\section*{Electron--electron coalescence in the Dirac--Coulomb equation: a lost factor 1/4}

\subsection*{Problem and conventions}

Two electrons meet at a point away from the nucleus. Wanted: the power $\nu$ in $\Psi\sim r_{12}^{\nu}$ for singlet $s$-wave relative motion. The first attempt below is wrong: in lowest order it gives $-\alpha^2/2$, and the mended derivation gives $-\alpha^2/8$.

Hartree atomic units are used, so $c=1/\alpha=137.036$. Plain $\alpha$ is the fine-structure constant. Bold $\boldsymbol{\alpha}$ and $\beta$ are the Dirac matrices in the standard representation,
\begin{equation}
\boldsymbol{\alpha}=\begin{pmatrix}0&\boldsymbol{\sigma}\\ \boldsymbol{\sigma}&0\end{pmatrix},
\qquad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
The nucleus is a fixed point charge $Z$ at the origin. With the rest energies subtracted, the Dirac--Coulomb equation is $H\Psi=E\Psi$, where
\begin{equation}\label{eq:H}
H=\sum_{i=1}^{2}\Big[c\,\boldsymbol{\alpha}_i\cdot\mathbf{p}_i+(\beta_i-1)c^2-\frac{Z}{r_i}\Big]+\frac{1}{r_{12}} .
\end{equation}
$\Psi$ has 16 components. Group them into four blocks $\psi_{LL},\psi_{LS},\psi_{SL},\psi_{SS}$. The first letter marks the upper ($L$) or lower ($S$) half of the spinor of electron 1, the second that of electron 2. Each block is a two-spin function with four components.

Pair coordinates and their momenta:
\begin{equation}\label{eq:coords}
\mathbf{r}=\mathbf{r}_1-\mathbf{r}_2,\quad
\mathbf{R}=\tfrac12(\mathbf{r}_1+\mathbf{r}_2),\quad
\mathbf{p}_1=\tfrac12\mathbf{P}+\mathbf{p},\quad
\mathbf{p}_2=\tfrac12\mathbf{P}-\mathbf{p},
\end{equation}
with $\mathbf{p}=-i\nabla_{\mathbf{r}}$ and $\mathbf{P}=-i\nabla_{\mathbf{R}}$. Write $r=r_{12}$ and $\mathbf{n}=\mathbf{r}/r$. A prime means $d/dr$.

Premises:
\begin{itemize}
\item[(P1)] $\mathbf{R}\neq0$ and $c$ are held fixed while $r\to0$.
\item[(P2)] Near $r=0$ a solution has a leading term $\Psi_0=r^{\nu}\Phi(\mathbf{R},\mathbf{n})$, with $\Phi$ smooth and not zero. The remainder and its $\mathbf{R}$-gradient are $o(r^{\nu})$; its $\mathbf{r}$-gradient is $o(r^{\nu-1})$.
\item[(P3)] $\Psi_0$ lies in the singlet $s$ channel: relative orbital angular momentum and total spin couple to zero, and the parity is even. Parity here is $\beta_1\beta_2$ times the inversion $\mathbf{r}\to-\mathbf{r}$.
\item[(P4)] $|\Psi|^2$ is integrable near $r=0$, that is, $\nu>-3/2$.
\end{itemize}
The analysis is local. It neither assumes nor proves that $H$ has an eigenfunction normalisable over all space.

\subsection*{The one-body exponent}

This result is correct and is used by both derivations. For radial functions $F,G$ and a constant spinor $\chi$,
\begin{equation}\label{eq:sp}
\boldsymbol{\sigma}\cdot\mathbf{p}\,(F\chi)=-iF'\,\boldsymbol{\sigma}\cdot\mathbf{n}\,\chi,
\qquad
\boldsymbol{\sigma}\cdot\mathbf{p}\,(iG\,\boldsymbol{\sigma}\cdot\mathbf{n}\,\chi)=(DG)\,\chi,
\end{equation}
where $DG=G'+2G/r$. The first identity is the chain rule. For the second, note that
\begin{equation}\label{eq:tensor}
\partial_j(Gn_k)=G'n_jn_k+\frac{G}{r}\,(\delta_{jk}-n_jn_k)
\end{equation}
is symmetric in $j,k$ and has trace $DG$, while the symmetric part of $\sigma_j\sigma_k$ is $\delta_{jk}$.

Take one Dirac particle of mass $m$ and energy $\varepsilon$ in the potential $q/r$. For an $s_{1/2}$ state with upper half $f\chi$ and lower half $ig\,\boldsymbol{\sigma}\cdot\mathbf{n}\,\chi$, Eq.~\eqref{eq:sp} gives
\begin{equation}\label{eq:one}
\Big(\frac{q}{r}-\varepsilon\Big)f+c\,Dg=0,
\qquad
\Big(\frac{q}{r}-\varepsilon-2mc^2\Big)g-c\,f'=0 .
\end{equation}
Insert $f\simeq ar^{\nu}$ and $g\simeq br^{\nu}$. The terms of order $r^{\nu-1}$ must cancel:
\begin{equation}\label{eq:oneind}
qa+c(\nu+2)b=0,\qquad qb-c\nu a=0,
\qquad\text{so}\qquad q^2+c^2\nu(\nu+2)=0 .
\end{equation}
For $q^2\alpha^2<3/4$ the lower root lies below $-3/2$ and is not square integrable. The upper root is
\begin{equation}\label{eq:nu1}
\nu_1(q)=\sqrt{1-q^2\alpha^2}-1 .
\end{equation}
A nucleus has $q=-Z$. Neither the mass nor the sign of $q$ appears in the exponent.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is its result, Eq.~\eqref{eq:wrong}.}

\emph{Line 1.} In the Schr\"odinger equation the relative motion of two electrons is that of one particle with reduced mass $\mu=1/2$ in the potential $+1/r$.

\emph{Line 2.} So describe the relativistic relative motion by one Dirac particle with that mass in that potential:
\begin{equation}\label{eq:hwrong}
h_{\mathrm{w}}=c\,\boldsymbol{\alpha}\cdot\mathbf{p}+(\beta-1)\mu c^2+\frac1r
\qquad\text{(wrong)} .
\end{equation}

\emph{Line 3.} The exponent \eqref{eq:nu1} is independent of the mass and of the sign of the charge. The operator $h_{\mathrm{w}}$ therefore has the exponent of hydrogen.

\emph{Line 4.} Copy the one-electron exponent with $Z=1$:
\begin{equation}\label{eq:wrong}
\nu_{\mathrm{w}}=\sqrt{1-\alpha^2}-1=-\frac{\alpha^2}{2}-\frac{\alpha^4}{8}-\dots
\qquad\text{(wrong)} .
\end{equation}

The attempt passes three checks. The exponent contains no nuclear charge. It vanishes as $\alpha\to0$. And Kato's slope comes out: for $c\to\infty$ at fixed $r$, Eq.~\eqref{eq:one} gives $cg\to-f'/(2m)$, hence
\begin{equation}\label{eq:schr}
-\frac{1}{2m}\Big(f''+\frac2r f'\Big)+\frac qr f=\varepsilon f .
\end{equation}
For the solution bounded at the origin, the $1/r$ terms cancel if $f'(0)/f(0)=mq$. With $m=1/2$ and $q=1$ this is Kato's value $1/2$. None of the three checks tests the coefficient of $\alpha^2$.

\subsection*{The symptom}

Test a property that does depend on $\alpha^2$: the kinetic energy. Switch off all potentials and put $\mathbf{P}=0$, so that the electrons have momenta $\mathbf{p}$ and $-\mathbf{p}$. The two free Dirac operators in Eq.~\eqref{eq:H} commute, and their energies add. With both electrons on the positive branch,
\begin{equation}\label{eq:Ttrue}
T(p)=2\sqrt{c^2p^2+c^4}-2c^2=p^2-\frac{p^4}{4c^2}+\dots
\end{equation}
The positive branch of Eq.~\eqref{eq:hwrong} without its potential is
\begin{equation}\label{eq:Twrong}
T_{\mathrm{w}}(p)=\sqrt{c^2p^2+\tfrac14c^4}-\tfrac12c^2=p^2-\frac{p^4}{c^2}+\dots
\end{equation}
The $p^2$ terms agree, which is why Kato's slope came out. The first relativistic terms differ by a factor 4. So $h_{\mathrm{w}}$ fails for two free electrons, at the same order $\alpha^2$ at which the exponent begins.

The mismatch persists at large momentum:
\begin{equation}\label{eq:slopes}
\lim_{p\to\infty}\frac{T}{p}=2c,
\qquad
\lim_{p\to\infty}\frac{T_{\mathrm{w}}}{p}=c .
\end{equation}
Two electrons moving in opposite directions, each with speed approaching $c$, change their separation at a rate approaching $2c$. The particle of Eq.~\eqref{eq:hwrong} reaches half of that, whatever mass it is given.

This bears directly on the exponent. The balance \eqref{eq:oneind} contains two parameters: the Coulomb strength, and the coefficient of $\boldsymbol{\alpha}\cdot\mathbf{p}$, which is the large-$p$ slope. The exponent depends on the square of their ratio. Halving the slope multiplies that square by 4.

A second symptom appears once the block equations are written out: with $\nu_{\mathrm{w}}$ the Coulomb singularity is left uncancelled, Eq.~\eqref{eq:residual}.

\subsection*{The faulty line}

Line 2 is at fault. Line 1 is true, and Lines 3 and 4 follow correctly from Line 2. Compare how the two kinetic energies transform under Eq.~\eqref{eq:coords}:
\begin{equation}\label{eq:kin}
\begin{aligned}
\tfrac12p_1^2+\tfrac12p_2^2&=p^2+\tfrac14P^2,\\
c\,\boldsymbol{\alpha}_1\cdot\mathbf{p}_1+c\,\boldsymbol{\alpha}_2\cdot\mathbf{p}_2
&=c\,(\boldsymbol{\alpha}_1-\boldsymbol{\alpha}_2)\cdot\mathbf{p}
+\tfrac12c\,(\boldsymbol{\alpha}_1+\boldsymbol{\alpha}_2)\cdot\mathbf{P}.
\end{aligned}
\end{equation}
In both lines each electron contributes to the relative kinetic energy. In the first, the resulting factor 2 can be absorbed in a mass: $p^2=p^2/(2\mu)$. In the second there is no mass to absorb it, and it stays in the velocity operator $c(\boldsymbol{\alpha}_1-\boldsymbol{\alpha}_2)$.

For a plane wave, $\boldsymbol{\alpha}_1\cdot\mathbf{p}$ and $\boldsymbol{\alpha}_2\cdot\mathbf{p}$ commute and each has eigenvalues $\pm p$. Their difference has eigenvalues $2p$ and $-2p$, four times each, and $0$ eight times. Line 2 replaced it by a single $\boldsymbol{\alpha}\cdot\mathbf{p}$, with eigenvalues $\pm p$. It stored the motion of the second electron in the mass, and the mass then dropped out of the exponent.

Replacing $c$ by $2c$ in Eq.~\eqref{eq:Twrong} turns it into Eq.~\eqref{eq:Ttrue}. This suggests $\alpha\to\alpha/2$ in the exponent. It does not yet prove it, because the dispersion test used one branch of a 16-component problem.

\subsection*{The mended derivation}

\emph{Step 1: order the terms.} In pair coordinates,
\begin{equation}\label{eq:Hpair}
H=\Big[c\,(\boldsymbol{\alpha}_1-\boldsymbol{\alpha}_2)\cdot\mathbf{p}+\frac1r\Big]
+\tfrac12c\,(\boldsymbol{\alpha}_1+\boldsymbol{\alpha}_2)\cdot\mathbf{P}
+c^2(\beta_1+\beta_2-2)+U,
\end{equation}
\begin{equation}
U=-\frac{Z}{|\mathbf{R}+\mathbf{r}/2|}-\frac{Z}{|\mathbf{R}-\mathbf{r}/2|}
=-\frac{2Z}{R}+O(r^2).
\end{equation}
By (P1), $U$ is bounded near $r=0$. By (P2), the square bracket turns $\Psi_0$ into terms of order $r^{\nu-1}$. The other terms of $H$, and $E$, give order $r^{\nu}$, and the remainder gives $o(r^{\nu-1})$. Multiply $(H-E)\Psi=0$ by $r^{1-\nu}$ and let $r\to0$:
\begin{equation}\label{eq:lead}
\Big[c\,(\boldsymbol{\alpha}_1-\boldsymbol{\alpha}_2)\cdot\mathbf{p}+\frac1r\Big]\Psi_0=0 .
\end{equation}

\emph{Step 2: write the blocks.} The matrix $\boldsymbol{\alpha}_i$ exchanges $L$ and $S$ for electron $i$ and applies $\boldsymbol{\sigma}_i$. For the blocks of $\Psi_0$, Eq.~\eqref{eq:lead} reads
\begin{equation}\label{eq:blocks}
\begin{aligned}
\psi_{LL}/r+c\,\boldsymbol{\sigma}_1\cdot\mathbf{p}\,\psi_{SL}-c\,\boldsymbol{\sigma}_2\cdot\mathbf{p}\,\psi_{LS}&=0,\\
\psi_{SS}/r+c\,\boldsymbol{\sigma}_1\cdot\mathbf{p}\,\psi_{LS}-c\,\boldsymbol{\sigma}_2\cdot\mathbf{p}\,\psi_{SL}&=0,\\
\psi_{SL}/r+c\,\boldsymbol{\sigma}_1\cdot\mathbf{p}\,\psi_{LL}-c\,\boldsymbol{\sigma}_2\cdot\mathbf{p}\,\psi_{SS}&=0,\\
\psi_{LS}/r+c\,\boldsymbol{\sigma}_1\cdot\mathbf{p}\,\psi_{SS}-c\,\boldsymbol{\sigma}_2\cdot\mathbf{p}\,\psi_{LL}&=0 .
\end{aligned}
\end{equation}
Each line has one Coulomb term and two kinetic terms, one for each electron.

\emph{Step 3: fix the spin and angle dependence.} Let $\chi_0$ be the spin singlet, for which $\boldsymbol{\sigma}_2\chi_0=-\boldsymbol{\sigma}_1\chi_0$. Total angular momentum zero requires equal orbital and spin quantum numbers, both 0 or both 1. The two functions are $\chi_0$, even in $\mathbf{r}$, and $\boldsymbol{\sigma}_1\cdot\mathbf{n}\,\chi_0$, odd in $\mathbf{r}$. Since $\beta_1\beta_2$ is $+1$ on $LL,SS$ and $-1$ on $LS,SL$, premise (P3) leaves
\begin{equation}\label{eq:ansatz}
\begin{aligned}
\psi_{LL}&=f_L\,\chi_0, &\qquad \psi_{SL}&=ig_1\,\boldsymbol{\sigma}_1\cdot\mathbf{n}\,\chi_0,\\
\psi_{SS}&=f_S\,\chi_0, &\qquad \psi_{LS}&=ig_2\,\boldsymbol{\sigma}_1\cdot\mathbf{n}\,\chi_0 .
\end{aligned}
\end{equation}
The four amplitudes depend on $r$, with $\mathbf{R}$ as a parameter.

Equation~\eqref{eq:sp} gives the action of $\boldsymbol{\sigma}_1\cdot\mathbf{p}$. For electron 2, commute $\boldsymbol{\sigma}_2$ through $\boldsymbol{\sigma}_1$ onto the singlet: $\sigma_{2j}\sigma_{1k}\chi_0=-\sigma_{1k}\sigma_{1j}\chi_0$. The symmetry of Eq.~\eqref{eq:tensor} makes the order of $j$ and $k$ immaterial, so
\begin{equation}\label{eq:sp2}
\boldsymbol{\sigma}_2\cdot\mathbf{p}\,(F\chi_0)=+iF'\,\boldsymbol{\sigma}_1\cdot\mathbf{n}\,\chi_0,
\qquad
\boldsymbol{\sigma}_2\cdot\mathbf{p}\,(iG\,\boldsymbol{\sigma}_1\cdot\mathbf{n}\,\chi_0)=-(DG)\,\chi_0 .
\end{equation}
On both functions $\boldsymbol{\sigma}_2\cdot\mathbf{p}$ acts as $-\boldsymbol{\sigma}_1\cdot\mathbf{p}$. The two kinetic terms in each line of Eq.~\eqref{eq:blocks} therefore add.

\emph{Step 4: radial equations.} Substitution gives
\begin{equation}\label{eq:four}
\begin{aligned}
f_L/r+c\,D(g_1+g_2)&=0, &\qquad g_1/r-c\,(f_L+f_S)'&=0,\\
f_S/r+c\,D(g_1+g_2)&=0, &\qquad g_2/r-c\,(f_L+f_S)'&=0 .
\end{aligned}
\end{equation}
Subtract within each column: $f_L=f_S\equiv f$ and $g_1=g_2\equiv g$. At coalescence the $SS$ block is as large as the $LL$ block. Two equations remain:
\begin{equation}\label{eq:two}
\frac fr+2c\,Dg=0,\qquad \frac gr-2c\,f'=0 .
\end{equation}
These are the leading terms of Eq.~\eqref{eq:one} with $q=1$ and with $2c$ in place of $c$.

The Pauli principle is met. Exchange of the electrons reverses $\mathbf{n}$, reverses the sign of $\chi_0$, and swaps both $\boldsymbol{\sigma}_1\leftrightarrow\boldsymbol{\sigma}_2$ and $LS\leftrightarrow SL$. It sends $\boldsymbol{\sigma}_1\cdot\mathbf{n}\,\chi_0$ to $\boldsymbol{\sigma}_2\cdot\mathbf{n}\,\chi_0=-\boldsymbol{\sigma}_1\cdot\mathbf{n}\,\chi_0$. With $g_1=g_2$, the whole of $\Psi_0$ changes sign.

\emph{Step 5: the exponent.} Put $f=ar^{\nu}$ and $g=br^{\nu}$:
\begin{equation}\label{eq:ind}
\begin{pmatrix}1&2c(\nu+2)\\-2c\nu&1\end{pmatrix}
\begin{pmatrix}a\\b\end{pmatrix}=0,
\qquad
\Delta(\nu)\equiv1+4c^2\nu(\nu+2)=0 .
\end{equation}
Each of the two equations supplies a factor 2 to the determinant $\Delta$. Thus $(\nu+1)^2=1-\alpha^2/4$. For $\alpha^2<3$ the lower root is below $-3/2$, and (P4) excludes it. The result is
\begin{equation}\label{eq:nu}
\boxed{\;\nu=\sqrt{1-\frac{\alpha^2}{4}}-1=-\frac{\alpha^2}{8}-\frac{\alpha^4}{128}-\dots\;}
\end{equation}
with the amplitude ratio
\begin{equation}\label{eq:ratio}
\frac ba=2c\nu=-\frac{\alpha}{4}+O(\alpha^3).
\end{equation}

Consequences, under (P1)--(P4):
\begin{itemize}
\item $\nu=\nu_1(1/2)$. The one-electron formula applies with charge $1/2$ in place of $1$.
\item $Z$, $E$ and $\mathbf{R}$ are absent from Eq.~\eqref{eq:lead}, so $\nu$ is independent of all three. In the leading term they enter through the common factor $a(\mathbf{R})$.
\item $-1<\nu<0$. The wave function diverges at coalescence, yet $|\Psi|^2$ and $|\Psi|^2/r$ are both integrable there.
\end{itemize}

\emph{The second symptom.} The wrong exponent obeys $c^2\nu_{\mathrm{w}}(\nu_{\mathrm{w}}+2)=-1$, so $\Delta(\nu_{\mathrm{w}})=-3$. Equation~\eqref{eq:ind} then has no nonzero solution. Choose $b=2c\nu_{\mathrm{w}}a$ to satisfy the mixed blocks; the $LL$ and $SS$ blocks are each left with
\begin{equation}\label{eq:residual}
\frac fr+2c\,Dg=(1-4)\,a\,r^{\nu_{\mathrm{w}}-1}=-\frac{3f}{r} .
\end{equation}
The kinetic term is four times what is needed to cancel the repulsion. The coefficient $-3$ is independent of $\alpha$.

\subsection*{How Kato's form returns}

Setting $\alpha=0$ in Eq.~\eqref{eq:nu} gives $\nu=0$, a finite value at coalescence. The slope requires the mass terms, which Step 1 put in a higher order. Restore them in a model: drop the $\mathbf{P}$ term of Eq.~\eqref{eq:Hpair} and freeze $U$ at $-2Z/R$. The model has the same leading equation \eqref{eq:lead}, and the form \eqref{eq:ansatz} now closes at every $r$. Define
\begin{equation}
\varepsilon=E+\frac{2Z}{R},\qquad K=\varepsilon+2c^2,\qquad Q(r)=K-\frac1r,
\end{equation}
and take $K>0$. The mass term is $0$ on $LL$, $-2c^2$ on the mixed blocks and $-4c^2$ on $SS$. Again $g_1=g_2=g$, and Eq.~\eqref{eq:four} becomes
\begin{equation}\label{eq:model}
\begin{aligned}
(2c^2-Q)f_L+2c\,Dg&=0,\\
-(2c^2+Q)f_S+2c\,Dg&=0,\\
Qg+c\,(f_L+f_S)'&=0 .
\end{aligned}
\end{equation}
Let $u=f_L+f_S$. Where $Q\neq0$, the difference of the first two lines, together with the third, gives
\begin{equation}\label{eq:comp}
f_L=\frac{Q+2c^2}{2Q}\,u,\qquad f_S=\frac{Q-2c^2}{2Q}\,u,\qquad g=-\frac{c\,u'}{Q}.
\end{equation}
Insert these in the first line:
\begin{equation}\label{eq:u}
u''+\Big(\frac2r-\frac{Q'}{Q}\Big)u'+\frac{Q^2-4c^4}{4c^2}\,u=0 .
\end{equation}
The finite singular points are $r=0$ and $r_0=1/K$.

\emph{First limit: $r\to0$ at fixed $c$.} Expand the coefficients:
\begin{equation}
u''+\Big(\frac3r+K+\dots\Big)u'+\frac{\alpha^2}{4}\Big(\frac1{r^2}-\frac{2K}{r}+\dots\Big)u=0 .
\end{equation}
Try $u=r^{\nu}(1+kr+\dots)$. Order $r^{\nu-2}$ gives $\nu(\nu+2)+\alpha^2/4=0$, which confirms Eq.~\eqref{eq:nu}. Order $r^{\nu-1}$ gives
\begin{equation}\label{eq:k}
k=\frac{K\,(\alpha^2/2-\nu)}{2\nu+3}.
\end{equation}
The nuclear charge first appears here, through $K$. By Fuchs's theorem the series converges for $0<r<r_0$. As $\alpha\to0$ at fixed $\varepsilon$, $r_0\simeq\alpha^2/2$, and this interval shrinks to a point.

\emph{Second limit: $c\to\infty$ at fixed $r>0$ and fixed $\varepsilon$.} Now $Q'/Q\to0$ and $(Q^2-4c^4)/(4c^2)\to\varepsilon-1/r$. By Eq.~\eqref{eq:comp}, $f_L\to u$, while $f_S$ and $g$ vanish. Equation~\eqref{eq:u} becomes Eq.~\eqref{eq:schr} with $m=1/2$ and $q=1$. Its solution bounded at the origin has Kato's form:
\begin{equation}\label{eq:kato}
-u''-\frac2r\,u'+\frac ur=\varepsilon u,
\qquad
u=u(0)\Big[1+\frac r2+O(r^2)\Big].
\end{equation}

The two limits do not commute. The ratio
\begin{equation}
\frac{f_S}{f_L}=\frac{1-\varepsilon r}{1-(\varepsilon+4c^2)\,r}
\end{equation}
tends to 1 in the first and to 0 in the second. Likewise $k\to5/12$ as $\alpha\to0$, which differs from $1/2$. Kato's slope is recovered by taking $\alpha\to0$ first and $r\to0$ afterwards.

\subsection*{Size of the error for Li$^+$}

Take $Z=3$ and the physical $\alpha$. The ground state is the $1s^2$ singlet, and its coalescence is taken in the channel (P3).

For comparison, let one electron approach the nucleus while the other stays away. The singular terms are then $c\,\boldsymbol{\alpha}_1\cdot\mathbf{p}_1-Z/r_1$, so Eq.~\eqref{eq:nu1} applies. The electron--nucleus exponent is $\nu_N=\nu_1(-Z)$, with $10^6\nu_N=-239.66$.

In the table, $b/a$ is $c\nu_{\mathrm{w}}$ for the wrong attempt, from Eq.~\eqref{eq:oneind}, and $2c\nu$ for the mended one. The quantity $10^{-\nu}-1$ is the fractional growth of $r^{\nu}$ when $r$ falls by a factor 10.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Wrong & Mended\\
\hline
$10^6\,\nu$ & $-26.626$ & $-6.6564$\\
$10^3\,b/a$ & $-3.649$ & $-1.824$\\
$10^6\,(10^{-\nu}-1)$ & $61.31$ & $15.33$\\
$\nu_N/\nu$ & $9.001$ & $36.00$\\
$\Delta(\nu)$ & $-3$ & $0$\\
\hline
\end{tabular}
\end{center}

\emph{Exponent.} Dividing Eq.~\eqref{eq:wrong} by Eq.~\eqref{eq:nu},
\begin{equation}
\frac{\nu_{\mathrm{w}}}{\nu}
=4\,\frac{1+\sqrt{1-\alpha^2/4}}{1+\sqrt{1-\alpha^2}}
=4+\frac34\alpha^2+O(\alpha^4)=4.00004.
\end{equation}
The magnitude is too large by 300 per cent. The absolute error is given by $10^6(\nu_{\mathrm{w}}-\nu)=-19.97$. Both figures are independent of $Z$. In lowest order the nuclear exponent is $4Z^2$ times the pair exponent; the slip makes it $Z^2$ times.

The coupling $\alpha$, the only parameter in either exponent, is varied in the figure, which shows the mended $-\nu$ and the wrong $-\nu_{\mathrm{w}}$ on logarithmic axes. At small coupling, including the physical value $\alpha=0.00730$, the curves are parallel lines of slope 2, a factor 4 apart: both exponents vanish as $\alpha\to0$, but the relative error does not. The gap widens visibly only as $\alpha$ approaches 1, where $\nu_{\mathrm{w}}/\nu$ reaches 7.46.

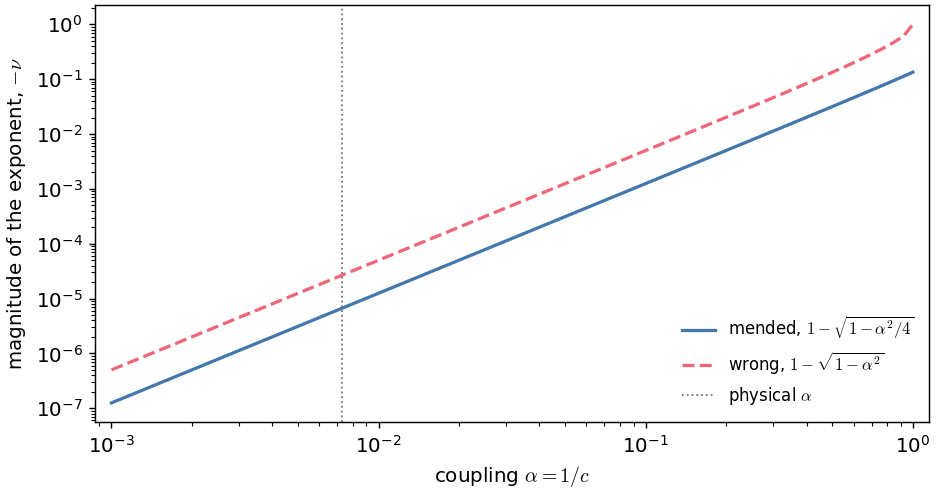

\emph{Range.} For the frozen model take the assumed round values $E=-7$ hartree and $R=0.4$ bohr. Then $\varepsilon=8.0$ hartree, and the series about coalescence converges for $r$ below $r_0=1.409$ fm, with $k=0.4168$ per bohr. These are values of the model. Its $r_0$ lies below $\alpha^2/2$ bohr by 213 parts per million, which is the whole effect of $Z$, $E$ and $R$ on that radius.

\emph{Amplitude.} Normalise the two power laws to agree at some radius $r_*<r_0$. Their ratio at smaller $r$ is $(r/r_*)^{\nu_{\mathrm{w}}-\nu}$. It grows without bound as $r\to0$, but 3 decades inside $r_*$ it exceeds 1 by 138 parts per million. Over those decades the two power laws agree to better than one part in a thousand, while the wrong one leaves in Eq.~\eqref{eq:residual} a singular term three times the size of the Coulomb term it was meant to cancel.